SOLUTION KEY: AN EFFECTIVE-CORE-POTENTIAL ELEMENT BETWEEN TWO HYDROGENS OF SiH₄

Question. Silicon is the origin. Two hydrogens sit at 𝐀 and 𝐁, along (1,1,1) and (1,−1,−1), so cos θ = −1/3. Each carries a normalised s Gaussian: χ_A = N_a exp(−a|𝐫−𝐀|²) and χ_B = N_b exp(−b|𝐫−𝐁|²), with N_a = (2a/π)^(3/4). Find V = ⟨χ_A|U P₁|χ_B⟩, where P_l = Σₘ|Yₗₘ⟩⟨Yₗₘ| acts on the angles about silicon.

The potential table lists n, ξ and D with the convention r²U(r) = D rⁿ exp(−ξr²). Its entry here has n = 2.

Assumed model values, in atomic units: a = b = 0.3 bohr⁻², A = B = R = 2.8 bohr, ξ = 1.0 bohr⁻², D = 5.0 hartree.

Notation: i₀(x) = sinh x/x, i₁(x) = cosh x/x − sinh x/x², and in general i_l(x) = √(π/2x) I_(l+1/2)(x). Further, 𝐤 = 2a𝐀, 𝐤′ = 2b𝐁 and p = a + b + ξ.

WRONG ATTEMPT (its answer is wrong)

W1. χ_A = N_a exp(−aA² − ar²) exp(𝐤·𝐫), and likewise for χ_B. Insert exp(𝐤·𝐫) = 4π Σ i_l(kr) Yₗₘ(𝐫̂) Yₗₘ*(𝐤̂), project on l and sum over m with the addition theorem:

⟨χ_A|U P_l|χ_B⟩ = 4π(2l+1) P_l(cos θ) N_a N_b exp(−aA² − bB²) ∫₀^∞ r² U exp(−(a+b)r²) i_l(kr) i_l(k′r) dr.

W2. The table says n = 2, so U = D r² exp(−ξr²).

W3. For l = 1, 3P₁(−1/3) = −1. Hence V = −4π N_a² D exp(−2aR²) K, with K = ∫₀^∞ r⁴ exp(−pr²) i₁(kr)² dr = 0.371. Wrong answer: V = −17.6 millihartree.

SYMPTOM

Multiply every length by λ: R → λR, a → a/λ², ξ → ξ/λ². For n = 2 the convention makes D an energy, so D stays, and V must stay too. In W3, however, N_a² scales as λ⁻³ and K as λ⁵, so V grows as λ².

FAULTY LINE

W2. The table lists r²U, not U. The power in U is n − 2 = 0; W2 brings in a second factor r².

MENDED DERIVATION

M1. U = D exp(−ξr²). W1 now needs J_l = ∫₀^∞ r² exp(−pr²) i_l(kr) i_l(k′r) dr.

M2. For any angle γ between 𝐤 and 𝐤′, completing the square gives

∫ exp(−pr² + (𝐤+𝐤′)·𝐫) d³r = (π/p)^(3/2) exp((k²+k′²)/4p) exp(z cos γ), z = kk′/2p.

M3. Expanding both plane-wave factors turns the left side into 4π Σ (2l+1) P_l(cos γ) J_l. On the right, exp(z cos γ) = Σ (2l+1) i_l(z) P_l(cos γ). Equal Legendre coefficients give

J_l = √π/(4p^(3/2)) exp((k²+k′²)/4p) i_l(z).

M4. Therefore

⟨χ_A|U P_l|χ_B⟩ = D N_a N_b (2l+1) P_l(cos θ) (π/p)^(3/2) exp(−aA² − bB² + (k²+k′²)/4p) i_l(z).

M5. For the two hydrogens k = k′ = 2aR and z = k²/2p = 0.882, so

V = −D N_a² (π/p)^(3/2) exp(−2aR² + z) i₁(z) = −7.98 millihartree.

SIZE OF THE ERROR

At fixed k, K = −∂J₁/∂p. With dz/dp = −z/p and i₁′ = i₀ − 2i₁/z,

K/J₁ = [z − 1/2 + z i₀(z)/i₁(z)]/p = 2.21 bohr².

Read in atomic units, the wrong element is 2.21 times the right one, and too negative by 9.64 millihartree in this model.

Does the extra r² always make the element too large in magnitude? The plot shows K/J₁ against ξ, with a = b = 0.3 bohr⁻² and R = 2.8 bohr held fixed. The ratio falls as ξ grows and passes through 1 near ξ = 2.4 bohr⁻², where the wrong element agrees with the right one by accident in atomic units; beyond that it is too small in magnitude.

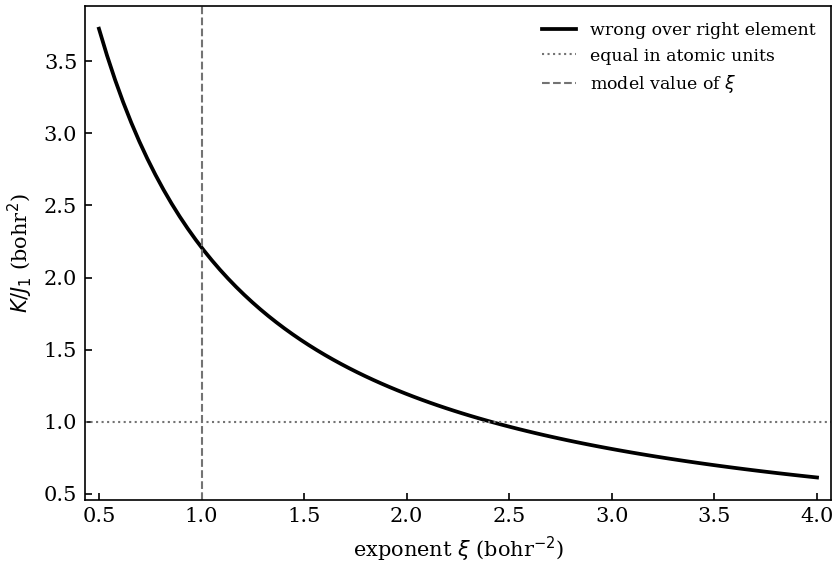

